\section*{Overlay error from illumination tilt and layer height difference}

\subsection*{Statement}

Two overlay marks of equal pitch lie in parallel planes separated by a height $h$ of homogeneous medium. If the effective chief ray in that medium makes the angle $\Theta$ with the layer normal, the image of the lower mark is displaced relative to that of the upper mark, and the measured overlay is
\begin{equation}
\Delta_{\mathrm{meas}}=\Delta+h\tan\Theta .
\label{eq:statement}
\end{equation}
A defocus common to both marks shifts both images equally and cancels.

For a mark that sends out two diffraction orders, at angles $\theta_+$ and $\theta_-$ in the medium, the effective chief ray is their bisector:
\begin{equation}
\Theta=\frac{\theta_++\theta_-}{2},\qquad
\tan\Theta=\frac{2s}{c_++c_-},\qquad
c_\pm=\sqrt{n^2-(s\pm r)^2}.
\label{eq:chief}
\end{equation}
Here $s=\sin\theta_{\mathrm a}$ is the sine of the illumination tilt in air, $r=\lambda/p$ is the ratio of vacuum wavelength to mark pitch, and $n$ is the refractive index of the medium.

\subsection*{Model and conventions}

The model is a bonded wafer pair viewed through its upper wafer. The upper mark lies at the top face of the bond oxide, $z=0$, and the lower mark at its bottom face, $z=-h$. The $z$ axis points towards the objective. Positive tilt means that the reflected light travels towards $+x$ as it rises. The true overlay is $\Delta=x_{\mathrm L}-x_{\mathrm U}$, the centre of the lower mark minus that of the upper one. Image coordinates are referred to the object, so magnification and image inversion are removed.

The premises are:
\begin{itemize}
\item The illumination is one plane wave, with its electric field along $y$ and time factor $e^{-i\omega t}$.
\item The marks occupy adjacent areas, and each is treated as an unbounded grating with amplitude reflectance proportional to $\cos[G(x-x_j)]$, where $G=2\pi/p$.
\item Light from the lower mark crosses the oxide once and does not meet the upper mark. Multiple reflections are left out.
\item All layers are plane-parallel and lossless, and $|s|+r<1<n$, so both orders propagate in oxide and air.
\item Everything above $z=0$, including the objective and its defocus, multiplies the two orders by nonzero complex factors $T_+$ and $T_-$ that are the same for both marks.
\end{itemize}

The cosine reflectance produces two orders and no specular order. Two plane waves are the fewest that can form a fringe, so this is the smallest model in which an image position exists.

\subsection*{Proof}

Let $k_0=2\pi/\lambda$. The illumination has transverse wavenumber $k_0s$, which is conserved at every flat interface. Just above mark $j$ the reflected field is
\begin{equation}
A_j e^{ik_0sx}\cos[G(x-x_j)]
=\frac{A_j}{2}\sum_{\pm}e^{i(k_0s\pm G)x\mp iGx_j}.
\end{equation}
Since $G=k_0r$, the orders have transverse wavenumbers $k_0(s\pm r)$ and vertical wavenumbers $k_0c_\pm$ in the oxide. With $h_{\mathrm U}=0$ and $h_{\mathrm L}=h$, the image field is
\begin{equation}
U_j(x)=\frac{A_j}{2}\sum_{\pm}T_\pm\,
e^{i(k_0s\pm G)x\mp iGx_j+ik_0c_\pm h_j}.
\end{equation}
Its intensity follows by squaring the modulus:
\begin{equation}
|U_j|^2=\frac{|A_j|^2}{4}\Bigl\{|T_+|^2+|T_-|^2
+2|T_+T_-|\cos\bigl[2G(x-x_j)+k_0(c_+-c_-)h_j+\varphi\bigr]\Bigr\},
\end{equation}
where $\varphi=\arg T_+-\arg T_-$. The fringe period is $p/2$. Setting the argument of the cosine to zero gives the position of a maximum:
\begin{equation}
X_j=x_j+h_j\,\frac{c_--c_+}{2r}-\frac{\varphi}{2G}.
\label{eq:position}
\end{equation}
The last term is common to both marks and drops out of $X_{\mathrm L}-X_{\mathrm U}$. For the middle term, the definition of $c_\pm$ gives
\begin{equation}
c_-^2-c_+^2=(s+r)^2-(s-r)^2=4sr,
\qquad\text{hence}\qquad
\frac{c_--c_+}{2r}=\frac{2s}{c_++c_-}.
\end{equation}
Finally, $s\pm r=n\sin\theta_\pm$ and $c_\pm=n\cos\theta_\pm$, so that
\begin{equation}
\frac{2s}{c_++c_-}
=\frac{\sin\theta_++\sin\theta_-}{\cos\theta_++\cos\theta_-}
=\tan\frac{\theta_++\theta_-}{2}.
\end{equation}
This proves \eqref{eq:statement} and \eqref{eq:chief}. Fringes are paired without ambiguity when $|\Delta_{\mathrm{meas}}|<p/4$.

\subsection*{Numbers}

Take an oxide thickness $h=2000$ nm, wavelength $\lambda=1200$ nm, pitch $p=3000$ nm and tilt $s=0.02$, which is 1.15 degrees in air. The oxide index is an assumed $n=1.45$, and the true overlay is set to $\Delta=15$ nm. The results belong to this model.

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Value \\
\hline
Order angle $\theta_+$ in oxide (degrees) & 16.837 \\
Order angle $\theta_-$ in oxide (degrees) & -15.193 \\
Effective chief ray $\Theta$ (degrees) & 0.822 \\
Overlay error $h\tan\Theta$ (nm) & 28.70 \\
Measured overlay $\Delta_{\mathrm{meas}}$ (nm) & 43.70 \\
\hline
\end{tabular}
\end{center}

Now raise the recorded object plane by $f=1000$ nm in air. Each order gains the phase $k_0f a_\pm$ with $a_\pm=\sqrt{1-(s\pm r)^2}$. By the same algebra, both images move by
\begin{equation}
\frac{2sf}{a_++a_-}=21.83\ \mathrm{nm},
\end{equation}
and $\Delta_{\mathrm{meas}}$ keeps its value.

\subsection*{Comparison with the general statement}

For a mark with any number of orders, propagation through $h$ multiplies the order of transverse wavenumber $q$ by $e^{ihk_z(q)}$, where $k_z=\sqrt{n^2k_0^2-q^2}$. Expand about a chief ray with $q_{\mathrm c}=nk_0\sin\theta$. Since $dk_z/dq=-q/k_z$,
\begin{equation}
k_z(q)=k_z(q_{\mathrm c})-(q-q_{\mathrm c})\tan\theta+\rho(q),
\end{equation}
where $\rho(q)$ collects the terms of second and higher order. The constant leaves the intensity unchanged, and the linear term translates the image by $h\tan\theta$. This is the general statement when the phases $h\rho(q)$ are dropped.

In the two-order model nothing needs to be dropped. The curve $k_z(q)$ is a circular arc, and the chord between two of its points is parallel to the tangent at the middle of the arc between them. With $\theta=\Theta$, therefore, $\rho$ has the same value at both orders and cancels from the fringe phase. The shift $h\tan\Theta$ is then exact within the premises.

The bisector differs from the refracted illumination direction $\theta_0$, defined by $\sin\theta_0=s/n$. Because $\sqrt{n^2-u^2}$ is strictly concave in $u$, $c_++c_-<2\sqrt{n^2-s^2}$, and for $s>0$
\begin{equation}
h\tan\Theta>\frac{hs}{\sqrt{n^2-s^2}}=h\tan\theta_0 .
\end{equation}
In the example the right-hand side is 27.59 nm, which is 1.11 nm less than the overlay error.

The plot below shows both sides of this inequality against the mark pitch $p$, with $h=2000$ nm, $\lambda=1200$ nm, $s=0.02$ and $n=1.45$ held fixed. The refracted illumination direction gives the same value at every pitch, while the overlay error lies above it and rises increasingly steeply as the pitch is reduced.

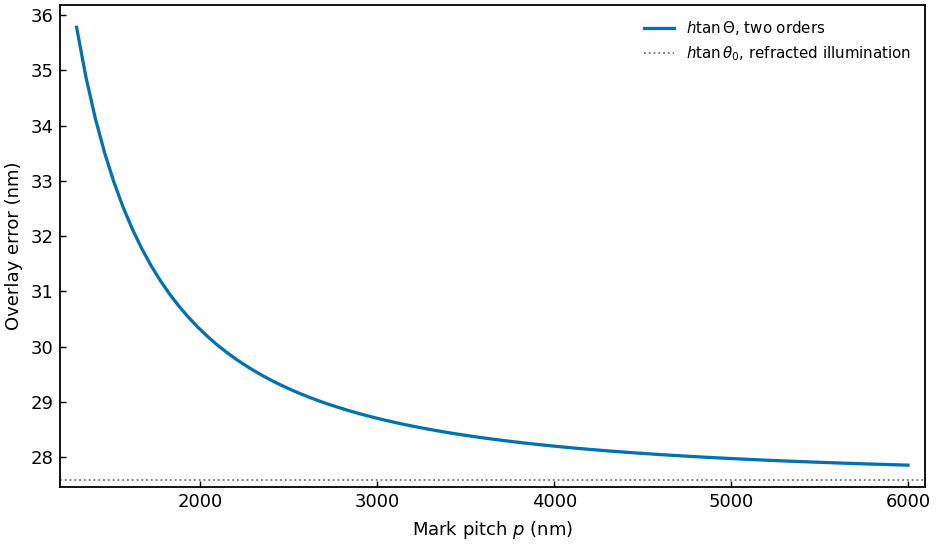

\subsection*{Consequences}

\textbf{Sensitivity.} At normal incidence $c_+=c_-=\sqrt{n^2-r^2}$, so the error per unit of tilt in air is
\begin{equation}
\left.\frac{d(h\tan\Theta)}{d\theta_{\mathrm a}}\right|_{0}
=\frac{h}{\sqrt{n^2-r^2}} .
\end{equation}
For the example this slope is 1.43 nm per milliradian.

\textbf{Tilt reversal.} Replacing $s$ by $-s$ exchanges $c_+$ and $c_-$ and reverses the sign of the error. Two measurements at opposite tilts therefore give
\begin{equation}
\Delta=\frac{\Delta_{\mathrm{meas}}(s)+\Delta_{\mathrm{meas}}(-s)}{2},
\qquad
h\tan\Theta=\frac{\Delta_{\mathrm{meas}}(s)-\Delta_{\mathrm{meas}}(-s)}{2}.
\end{equation}